\section*{Pitzer activity coefficient from the osmotic form}

In a solution of one salt at fixed temperature and pressure, the Gibbs--Duhem relation ties the chemical potential of the salt to that of the solvent. The osmotic coefficient $\phi$, which measures the solvent's chemical potential, therefore determines the mean activity coefficient $\gamma$ of the salt, provided $\phi$ is known from infinite dilution up to the molality of interest. For Pitzer's form of $\phi$ the connecting integral is elementary, and it leads to Eq.~\eqref{eq:result}.

\subsection*{Conventions}

The solution contains an amount $n_w$ of solvent of molar mass $M_w$ and an amount $n_s$ of salt. One formula unit consists of $\nu_+$ cations of charge $z_+e$ and $\nu_-$ anions of charge $z_-e$, where $e$ is the elementary charge. We write
\begin{equation}
\nu=\nu_++\nu_-,\qquad Z=z_+|z_-|.
\end{equation}
Composition is counted stoichiometrically: each formula unit counts as $\nu$ ions, whether or not some of them are paired. Any effect of pairing is then contained in $\phi$ and $\gamma$.

The symbol $m$ denotes the molality of the salt divided by the standard molality $m^\circ=1$~mol/kg,
\begin{equation}
m=\frac{n_s}{n_wM_wm^\circ}.
\label{eq:m}
\end{equation}
With this choice $m$, the ionic strength and all Pitzer parameters are pure numbers.

The ionic strength is $I=\tfrac12 m(\nu_+z_+^2+\nu_-z_-^2)$. Electroneutrality, $\nu_+z_+=\nu_-|z_-|$, gives $\nu_+z_+^2=\nu_-Z$ and $\nu_-z_-^2=\nu_+Z$. Adding these shows that $I$ is proportional to $m$:
\begin{equation}
I=\lambda m,\qquad \lambda=\frac{\nu Z}{2},\qquad s\equiv\sqrt{I}.
\label{eq:I}
\end{equation}

The coefficients $\phi$ and $\gamma$ are defined through the chemical potentials of the solvent and of one formula unit of salt,
\begin{align}
\mu_w&=\mu_w^\circ+RT\ln a_w=\mu_w^\circ-\nu RT\,M_wm^\circ\,m\,\phi,
\label{eq:muw}\\
\mu_s&=\mu_s^\circ+\nu RT\ln(\nu_\pm m\gamma).
\label{eq:mus}
\end{align}
Here $R$ is the gas constant, $T$ the temperature, $a_w$ the solvent activity and $\nu_\pm=(\nu_+^{\nu_+}\nu_-^{\nu_-})^{1/\nu}$ a constant. The potential $\mu_w^\circ$ is that of the pure solvent, and neither $\mu_w^\circ$ nor $\mu_s^\circ$ depends on $m$. The ideal solution on the molality scale is the one with $\phi=\gamma=1$ at every $m$.

\subsection*{Premises}

\begin{description}
\item[P1.] The solution is a single homogeneous phase in equilibrium at fixed temperature and pressure. Its Gibbs energy $G(n_w,n_s)$ is extensive and is twice continuously differentiable for $m>0$.

\item[P2.] The standard potential $\mu_s^\circ$ is chosen so that $\gamma\to1$ as $m\to0$.

\item[P3.] From infinite dilution up to the molality of interest, the osmotic coefficient has Pitzer's form
\begin{equation}
\phi-1=-ZA\,\frac{s}{1+bs}
+p\,m\Big[\beta_0+\sum_{j=1}^{2}\beta_j e^{-\alpha_j s}\Big]
+q\,m^2C,
\label{eq:phi}
\end{equation}
with the stoichiometric factors
\begin{equation}
p=\frac{2\nu_+\nu_-}{\nu},\qquad q=\frac{2(\nu_+\nu_-)^{3/2}}{\nu}.
\end{equation}
The parameters $A$, $b$, $\alpha_j$, $\beta_0$, $\beta_j$ and $C$ are independent of $m$. The first three, $A$, $b$ and $\alpha_j$, are positive, and the others may have either sign.
\end{description}

We call the term containing $A$ the long-range term. The constant $C$ is defined as the coefficient in $\phi$, which fixes the numerical factor it acquires in $\ln\gamma$.

\subsection*{Step 1: the Gibbs--Duhem relation in terms of $\phi$ and $\gamma$}

By P1, $G$ is homogeneous of first degree in the amounts, so Euler's theorem gives
\begin{equation}
G=n_w\mu_w+n_s\mu_s.
\label{eq:euler}
\end{equation}
At fixed temperature and pressure we also have $dG=\mu_w\,dn_w+\mu_s\,dn_s$. Differentiating Eq.~\eqref{eq:euler} and subtracting this expression leaves the Gibbs--Duhem relation
\begin{equation}
n_w\,d\mu_w+n_s\,d\mu_s=0.
\label{eq:gd}
\end{equation}
The differentials of Eqs.~\eqref{eq:muw} and \eqref{eq:mus} are
\begin{equation}
d\mu_w=-\nu RT\,M_wm^\circ\,d(m\phi),\qquad
d\mu_s=\nu RT\Big(\frac{dm}{m}+d\ln\gamma\Big).
\end{equation}
We insert them in Eq.~\eqref{eq:gd} and use $n_s=n_wM_wm^\circ m$ from Eq.~\eqref{eq:m}. Both terms then contain the factor $\nu RT\,n_wM_wm^\circ$, and dividing by it gives
\begin{equation}
-d(m\phi)+dm+m\,d\ln\gamma=0.
\end{equation}
The first two terms combine to $-d[m(\phi-1)]$, so that
\begin{equation}
d\ln\gamma=\frac{d[m(\phi-1)]}{m}=d\phi+(\phi-1)\,\frac{dm}{m}.
\label{eq:diff}
\end{equation}
The solvent mass and the stoichiometry have cancelled, so Eq.~\eqref{eq:diff} has the same form for every charge type.

\subsection*{Step 2: integration from infinite dilution}

Integrating Eq.~\eqref{eq:diff} from a small molality $\epsilon>0$ to $m$ gives
\begin{equation}
\ln\gamma(m)-\ln\gamma(\epsilon)=\phi(m)-\phi(\epsilon)+\int_\epsilon^m\frac{\phi(m')-1}{m'}\,dm'.
\end{equation}
Three facts allow the limit $\epsilon\to0$. By P2, $\ln\gamma(\epsilon)\to0$. By P3, $\phi(\epsilon)-1$ vanishes like $\epsilon^{1/2}$, so $\phi(\epsilon)\to1$. For the same reason the integrand grows like $m'^{-1/2}$ at the lower end, which is an integrable singularity. Hence
\begin{equation}
\ln\gamma=(\phi-1)+J(m),\qquad J(m)=\int_0^m\frac{\phi(m')-1}{m'}\,dm'.
\label{eq:master}
\end{equation}

Equation~\eqref{eq:master} is linear in $\phi-1$. Each term of Eq.~\eqref{eq:phi} can therefore be treated separately: its contribution to $\ln\gamma$ is the term itself plus its contribution to $J$. For terms that depend on $s$ we change variable with Eq.~\eqref{eq:I}. From $m'=s'^2/\lambda$ it follows that
\begin{equation}
dm'=\frac{2s'\,ds'}{\lambda},\qquad \frac{dm'}{m'}=\frac{2\,ds'}{s'}.
\label{eq:sub}
\end{equation}

\subsection*{Step 3: the powers of $m$}

A term $m^k$ in $\phi-1$, with $k>0$, contributes to $\ln\gamma$ the amount
\begin{equation}
m^k+\int_0^m m'^{\,k-1}\,dm'=\Big(1+\frac1k\Big)m^k.
\label{eq:power}
\end{equation}
The factor is 2 for $k=1$ and $3/2$ for $k=2$. The terms in $\beta_0$ and $C$ thus become
\begin{equation}
p\,m\beta_0\;\longrightarrow\;2p\,m\beta_0,\qquad
q\,m^2C\;\longrightarrow\;\tfrac32\,q\,m^2C,
\label{eq:poly}
\end{equation}
where the arrow leads from a term of $\phi-1$ to the corresponding term of $\ln\gamma$.

\subsection*{Step 4: the long-range term}

With the second relation in Eq.~\eqref{eq:sub}, the factor $s'$ in the numerator of the long-range term cancels:
\begin{equation}
\int_0^m\frac{s'}{1+bs'}\,\frac{dm'}{m'}
=2\int_0^s\frac{ds'}{1+bs'}
=\frac{2}{b}\ln(1+bs).
\label{eq:log}
\end{equation}
Because $b>0$, the denominator has no zero on the path of integration. Adding the term itself, as Eq.~\eqref{eq:master} requires, gives the long-range part of $\ln\gamma$,
\begin{equation}
\ln\gamma_D=-ZA\Big[\frac{s}{1+bs}+\frac{2}{b}\ln(1+bs)\Big].
\label{eq:lnD}
\end{equation}

\subsection*{Step 5: the exponential terms}

Consider a term $m\,e^{-\alpha s}$, where $\alpha$ stands for $\alpha_1$ or $\alpha_2$, and put $x=\alpha s$. Its prefactor $m$ cancels the $1/m'$ in $J$. The first relation in Eq.~\eqref{eq:sub} then gives
\begin{equation}
\int_0^m e^{-\alpha s'}\,dm'
=\frac{2}{\lambda}\int_0^s s'e^{-\alpha s'}\,ds'
=\frac{2}{\lambda\alpha^2}\int_0^x x'e^{-x'}\,dx'.
\end{equation}
Integration by parts yields
\begin{equation}
\int_0^x x'e^{-x'}\,dx'=-xe^{-x}+\int_0^x e^{-x'}\,dx'=1-(1+x)e^{-x}.
\end{equation}
Since $x^2=\lambda\alpha^2m$, the prefactor $2/(\lambda\alpha^2)$ equals $2m/x^2$. The contribution to $J$ is therefore
\begin{equation}
\int_0^m e^{-\alpha s'}\,dm'=m\,g(x),\qquad
g(x)=\frac{2}{x^2}\big[1-(1+x)e^{-x}\big].
\label{eq:g}
\end{equation}
Adding the term itself gives $m\,h(x)$ with $h=g+e^{-x}$. To bring the extra exponential inside the bracket we write it as $(2/x^2)(x^2/2)e^{-x}$, which produces
\begin{equation}
h(x)=g(x)+e^{-x}=\frac{2}{x^2}\Big[1-\Big(1+x-\frac{x^2}{2}\Big)e^{-x}\Big].
\label{eq:h}
\end{equation}
The term $-x^2/2$ thus comes from $\phi-1$ itself, while the rest of the bracket comes from the integral.

Both functions are finite at $x=0$. Expanding $e^{-x'}$ under the integral and integrating term by term gives
\begin{align}
g(x)&=2\sum_{n=0}^\infty\frac{(-x)^n}{n!\,(n+2)}=1-\tfrac23x+\tfrac14x^2-\dots,
\label{eq:gseries}\\
h(x)&=2-\tfrac53x+\tfrac34x^2-\dots
\label{eq:hseries}
\end{align}
The value $h(0)=2$ agrees with Eq.~\eqref{eq:poly}, because an exponential term with $\alpha\to0$ is a term of the same kind as $\beta_0$.

\subsection*{Result}

The sum of Eqs.~\eqref{eq:poly} and \eqref{eq:lnD} and of the two exponential contributions is
\begin{equation}
\boxed{\begin{aligned}
\ln\gamma={}&-ZA\Big[\frac{s}{1+bs}+\frac{2}{b}\ln(1+bs)\Big]\\
&+p\,m\Big[2\beta_0+\sum_{j=1}^{2}\beta_j\,h(\alpha_js)\Big]+\tfrac32\,q\,m^2C,
\end{aligned}}
\label{eq:result}
\end{equation}
with $h$ given by Eq.~\eqref{eq:h}. It holds at any molality $m$ for which P1--P3 hold on the whole interval $0<m'\le m$. It contains no parameter beyond those of $\phi$, since P2 has fixed the constant of integration.

For a 1:1 salt, $Z=\lambda=p=q=1$ and $I=m$. With $\beta_2=0$ and $\alpha_1=\alpha$, the osmotic form
\begin{equation}
\phi-1=-\frac{As}{1+bs}+m\big[\beta_0+\beta_1e^{-\alpha s}\big]+m^2C
\end{equation}
implies
\begin{equation}
\begin{aligned}
\ln\gamma={}&-A\Big[\frac{s}{1+bs}+\frac{2}{b}\ln(1+bs)\Big]\\
&+m\Big\{2\beta_0+\frac{2\beta_1}{\alpha^2I}\Big[1-\Big(1+\alpha s-\frac{\alpha^2I}{2}\Big)e^{-\alpha s}\Big]\Big\}+\tfrac32m^2C.
\end{aligned}
\end{equation}

For a 2:2 salt such as MgSO$_4$, $p=q=1$ and $Z=\lambda=4$, so $I=4m$ and $s=2\sqrt m$. The osmotic form is
\begin{equation}
\phi-1=-\frac{4As}{1+bs}+m\big[\beta_0+\beta_1e^{-\alpha_1s}+\beta_2e^{-\alpha_2s}\big]+m^2C.
\label{eq:phi22}
\end{equation}
The prefactor $2m/(\alpha_j^2I)$ of each exponential bracket reduces to $1/(2\alpha_j^2)$, and Eq.~\eqref{eq:result} becomes
\begin{equation}
\begin{aligned}
\ln\gamma={}&-4A\Big[\frac{s}{1+bs}+\frac{2}{b}\ln(1+bs)\Big]+2\beta_0m+\tfrac32m^2C\\
&+\sum_{j=1}^{2}\frac{\beta_j}{2\alpha_j^2}\Big[1-\Big(1+\alpha_js-\frac{\alpha_j^2s^2}{2}\Big)e^{-\alpha_js}\Big].
\end{aligned}
\label{eq:ln22}
\end{equation}

\subsection*{The excess Gibbs energy generates both coefficients}

Insert Eqs.~\eqref{eq:muw} and \eqref{eq:mus} in Eq.~\eqref{eq:euler} and subtract the same expression with $\phi=\gamma=1$. The difference is the excess Gibbs energy, $G^{\mathrm{ex}}=\nu RTn_s(1-\phi+\ln\gamma)$. By Eq.~\eqref{eq:master} its reduced form is
\begin{equation}
\mathcal G\equiv\frac{G^{\mathrm{ex}}}{RT\,n_wM_wm^\circ}=\nu m\,J(m).
\end{equation}
Since $m\,dJ/dm=\phi-1$, differentiation returns both coefficients:
\begin{equation}
\ln\gamma=\frac1\nu\frac{d\mathcal G}{dm},\qquad
\phi-1=\frac{1}{\nu m}\Big(m\frac{d\mathcal G}{dm}-\mathcal G\Big).
\label{eq:gen}
\end{equation}
The integrals of Steps 3--5, together with $\nu Zm=2I$, give
\begin{equation}
\mathcal G=-\frac{4AI}{b}\ln(1+bs)
+\nu p\,m^2\Big[\beta_0+\sum_{j=1}^{2}\beta_jg(\alpha_js)\Big]+\tfrac12\nu q\,m^3C.
\label{eq:G}
\end{equation}

Differentiating this expression checks the result. We have $m\,ds/dm=s/2$, and Eq.~\eqref{eq:g} gives $x\,g'(x)=2e^{-x}-2g(x)$. Therefore
\begin{align}
\frac{d}{dm}\big[I\ln(1+bs)\big]&=\lambda\Big[\ln(1+bs)+\frac{bs}{2(1+bs)}\Big],\\
\frac{d}{dm}\big[m^2g(x)\big]&=2mg+\tfrac12m\,x\,g'=m\big(g+e^{-x}\big)=m\,h(x).
\end{align}
With these derivatives and $\lambda/\nu=Z/2$, the first of Eqs.~\eqref{eq:gen} reproduces Eq.~\eqref{eq:result} term by term.

\subsection*{The dilute limit and the constant $A$}

For small $s$, the fraction $s/(1+bs)$ equals $s-bs^2+O(s^3)$, and the bracket in Eq.~\eqref{eq:lnD} equals $3s-2bs^2+O(s^3)$. With $h(0)=2$ and $s^2=\lambda m$ we obtain
\begin{align}
\phi-1&=-ZAs+Dm+O(m^{3/2}),\\
\ln\gamma&=-3ZAs+2Dm+O(m^{3/2}),
\label{eq:dilute}
\end{align}
where
\begin{equation}
D=Z\lambda Ab+p(\beta_0+\beta_1+\beta_2).
\label{eq:D}
\end{equation}
The factors 3 and 2 are those of Eq.~\eqref{eq:power} for $k=1/2$ and $k=1$. At sufficiently small $m$, $\ln\gamma$ lies above the limiting line $-3ZAs$ if $D>0$ and below it if $D<0$.

One further premise fixes $A$.
\begin{description}
\item[P4.] As $m\to0$ the solution obeys the Debye--H\"uckel limiting law of the primitive model, in which the ions are charged hard spheres in a continuum of relative permittivity $\varepsilon_r$.
\end{description}
In SI units this law states that the leading term of $\ln\gamma$ is $-Z\ell_B\kappa/2$, with the Bjerrum length $\ell_B$ and the inverse screening length $\kappa$ given by
\begin{equation}
\ell_B=\frac{e^2}{4\pi\varepsilon_0\varepsilon_rk_BT},\qquad
\kappa^2=4\pi\ell_B\,(c_+z_+^2+c_-z_-^2).
\end{equation}
Here $\varepsilon_0$ is the vacuum permittivity, $k_B$ is Boltzmann's constant and $c_+$, $c_-$ are the number densities of the ions. As $m\to0$ the volume per unit mass of solvent tends to $1/\rho_w$, where $\rho_w$ is the density of the pure solvent. To leading order, then, $c_i=N_A\rho_wm^\circ\nu_im$ for $i=+,-$, with $N_A$ the Avogadro constant, and $\kappa^2=8\pi\ell_BN_A\rho_wm^\circ I$. Equating $Z\ell_B\kappa/2$ to $3ZAs$ gives
\begin{equation}
A=\tfrac13\sqrt{2\pi N_A\rho_wm^\circ\ell_B^3}.
\label{eq:A}
\end{equation}
The charges have cancelled, so $A$ is set by the solvent and the temperature.

\subsection*{What the $\beta_2$ term does}

With $x=\alpha_2s$ and $m=x^2/(\lambda\alpha_2^2)$, the contributions of $\beta_2$ to the two coefficients are
\begin{equation}
\Delta\phi=\tfrac12\Lambda\,x^2e^{-x},\qquad
\Delta\ln\gamma=\Lambda\Big[1-\Big(1+x-\frac{x^2}{2}\Big)e^{-x}\Big],\qquad
\Lambda=\frac{2p\beta_2}{\lambda\alpha_2^2}.
\label{eq:Lambda}
\end{equation}
The derivative of $x^2e^{-x}$ is $x(2-x)e^{-x}$. Hence $\Delta\phi$ has its extreme value $2\Lambda e^{-2}$ at $x=2$, that is at $m=4/(\lambda\alpha_2^2)$, and decays to zero at large $x$. In contrast, $\Delta\ln\gamma$ tends to the constant $\Lambda$, because the integral $J$ retains the area accumulated at low molality. Two solutions whose parameters differ in $\beta_2$ alone thus have osmotic coefficients that merge at large $x$, while their activity coefficients approach a constant ratio different from 1.

A negative $\beta_2$ can represent ion pairing, as a comparison model shows. Take a symmetric salt, with $\nu_+=\nu_-=1$ and $Z=z^2$. Let neutral pairs of reduced molality $y$ mix ideally with free ions of reduced molality $m-y$ for each sign. Let the free ions have the excess Gibbs energy $\mathcal G_D(m-y)$, where $\mathcal G_D$ is the first term of Eq.~\eqref{eq:G}, and let the standard Gibbs energy of pairing be $-RT\ln K$. Apart from a constant and a term linear in $m$, the total Gibbs energy of this model, reduced in the same way as $\mathcal G$, is
\begin{equation}
\mathcal F=2(m-y)\big[\ln(m-y)-1\big]+y\Big[\ln\frac yK-1\Big]+\mathcal G_D(m-y).
\end{equation}
Equilibrium requires $\partial\mathcal F/\partial y=0$ at fixed $m$. Since $d\mathcal G_D/dm=2\ln\gamma_D$ by Eq.~\eqref{eq:gen}, this condition is the mass-action law
\begin{equation}
y=K(m-y)^2\,\big[\gamma_D(m-y)\big]^2,
\end{equation}
of which we take the root that vanishes with $K$. For small $m$ this root is of order $Km^2$, so $y/K=m^2[\gamma_D(m)]^2+O(Km^3)$.

Because $\mathcal F$ is stationary in $y$, its total derivative with respect to $K$ equals its partial derivative, $-y/K$. At $K=0$ it consists of the ideal part $2m(\ln m-1)$ and $\mathcal G_D(m)$. Integrating from $K=0$ and using $\gamma_D^2=1-6z^2As+O(m)$, we find that pairing adds to the excess Gibbs energy the amount
\begin{equation}
-Km^2\gamma_D^2+O(K^2m^3)=-Km^2\big(1-6z^2As\big)+O(m^3).
\end{equation}
By Eq.~\eqref{eq:gseries}, the $\beta_2$ term of Eq.~\eqref{eq:G} is $2\beta_2m^2(1-\tfrac23\alpha_2s)+O(m^3)$. The two expressions agree at order $m^2$ if the first of the following conditions holds, and also at order $m^{5/2}$ if both hold:
\begin{equation}
\beta_2=-\frac K2,\qquad \alpha_2=9z^2A.
\label{eq:match}
\end{equation}

\subsection*{Numerical illustration: a model of aqueous MgSO$_4$}

We take a model salt with the charges and stoichiometry of MgSO$_4$ at $T=298.15$~K, and suppose that P1--P4 hold up to $m=1$. The solvent has a molecular mass of 18~amu, an assumed relative permittivity $\varepsilon_r=78$ and an assumed density $\rho_w=1000$~kg/m$^3$. The remaining parameters are also assumed: $b=1.2$, $\alpha_1=1.4$, $\alpha_2=12$, $\beta_0=0.2$, $\beta_1=3$, $\beta_2=-40$ and $C=0.025$. All numbers below are therefore properties of this model.

The Bjerrum length is $\ell_B=0.719$~nm, and Eq.~\eqref{eq:A} gives $A=0.3949$. By Eq.~\eqref{eq:match} the assumed $\beta_2$ corresponds at order $m^2$ to an association constant $K=80$. Agreement with the pairing model at the next order would require $\alpha_2=14.2$, which is larger than the assumed value.

At $m=0.1$ we have $s=0.6325$, so the arguments of the exponentials are $\alpha_1s=0.885$ and $\alpha_2s=7.59$. Equation~\eqref{eq:h} gives $h(\alpha_1s)=0.9794$ and $h(\alpha_2s)=0.03508$, and Eq.~\eqref{eq:result} then yields $\ln\gamma=-1.8610$. For an independent evaluation, Eq.~\eqref{eq:phi22} gives $\phi-1=-0.4260$, and numerical quadrature of the same function in Eq.~\eqref{eq:master} gives $J=-1.4349$. Their sum, $-1.8610$, agrees with the closed form. At this molality $\gamma=0.156$, and Eq.~\eqref{eq:muw} gives the solvent activity $a_w=0.99794$.

The table lists the terms of Eqs.~\eqref{eq:phi22} and \eqref{eq:ln22} at four molalities, each entry rounded separately.

\begin{center}
\begin{tabular}{lrrrr}
\hline
$m$ & $0.001$ & $0.01$ & $0.1$ & $1$\\
$s$ & $0.0632$ & $0.2000$ & $0.6325$ & $2.0000$\\
\hline
\multicolumn{5}{l}{Terms of $\phi-1$}\\
long range & $-0.0929$ & $-0.2548$ & $-0.5680$ & $-0.9292$\\
$\beta_0$ and $C$ & $0.0002$ & $0.0020$ & $0.0203$ & $0.2250$\\
$\beta_1$ & $0.0027$ & $0.0227$ & $0.1238$ & $0.1824$\\
$\beta_2$ & $-0.0187$ & $-0.0363$ & $-0.0020$ & $0$\\
\hline
\multicolumn{5}{l}{Terms of $\ln\gamma$}\\
long range & $-0.2855$ & $-0.8211$ & $-2.0548$ & $-4.1513$\\
$\beta_0$ and $C$ & $0.0004$ & $0.0040$ & $0.0404$ & $0.4375$\\
$\beta_1$ & $0.0056$ & $0.0476$ & $0.2938$ & $0.7709$\\
$\beta_2$ & $-0.0432$ & $-0.1323$ & $-0.1403$ & $-0.1389$\\
\hline
$\phi$ & $0.8914$ & $0.7336$ & $0.5740$ & $0.4782$\\
$\ln\gamma$ & $-0.3227$ & $-0.9019$ & $-1.8610$ & $-3.0818$\\
$\gamma$ & $0.7242$ & $0.4058$ & $0.1555$ & $0.0459$\\
\hline
\end{tabular}
\end{center}

At the dilute end, the $\beta_2$ term decides from which side the limiting law is approached. Equation~\eqref{eq:D} gives $D=-29.2$, whereas with $\beta_2=0$ it would give the positive value $10.8$. By Eq.~\eqref{eq:dilute} the model therefore approaches the limiting line from below. At $m=0.001$ its $\ln\gamma=-0.3227$ lies below the limiting-law value $-0.2997$.

The $\beta_2$ contribution to $\phi$ reaches its extreme value $-0.0376$ at $m=0.00694$, and at $m=1$ it has decayed to zero within the four decimals of the table. Its contribution to $\ln\gamma$ at $m=1$ equals, to the same four decimals, the constant $\Lambda=\beta_2/(2\alpha_2^2)=-0.1389$ of Eq.~\eqref{eq:Lambda}. At this molality the term multiplies the activity coefficient by $e^\Lambda=0.870$, lowering it from $0.0527$ to $0.0459$.

The molality $m$ runs along a logarithmic axis in the figure, which shows the contributions of the $\beta_2$ term to $\phi$, to $J$ and to $\ln\gamma$ for $\beta_2=-40$ and $\alpha_2=12$. The curve $\Delta\phi$ passes through its minimum at $\alpha_2s=2$ and returns to zero, while the contribution to $J$, which is the signed area accumulated by that curve against $\ln m$, falls steadily to $\Lambda=-0.1389$. Their sum $\Delta\ln\gamma$ dips slightly below $\Lambda$ and then settles on it, so the term persists in $\gamma$ at molalities where it has disappeared from $\phi$.

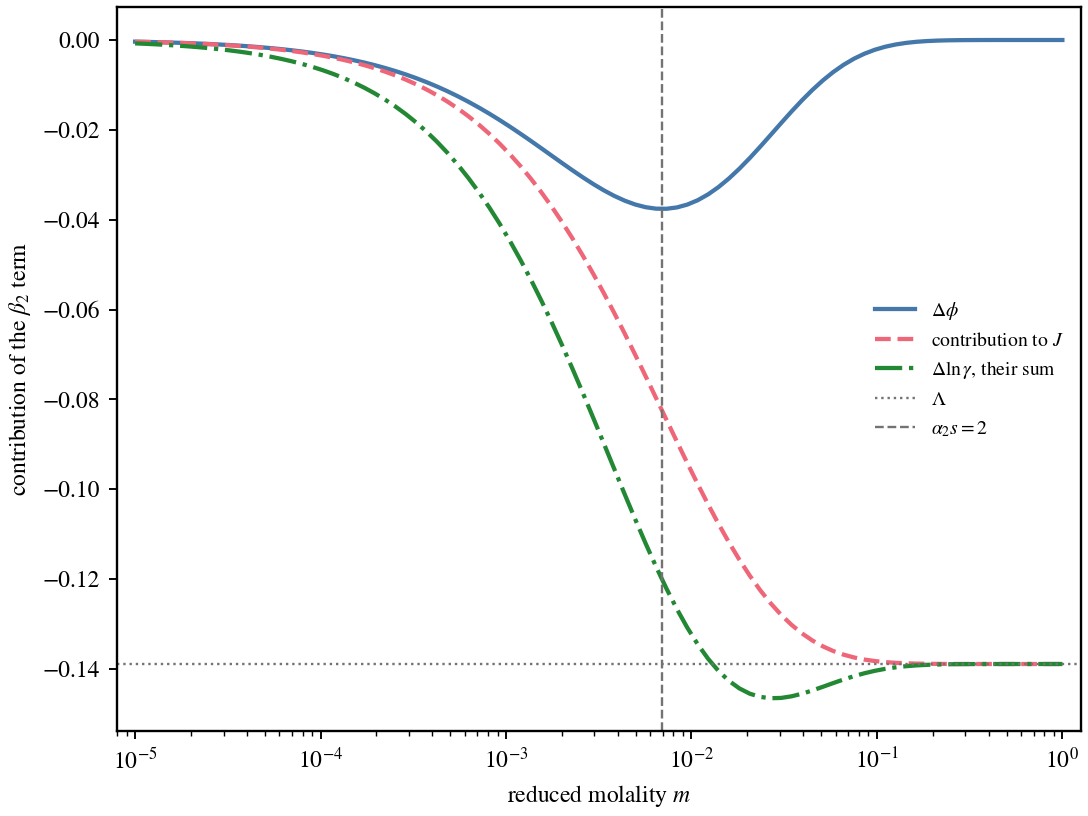

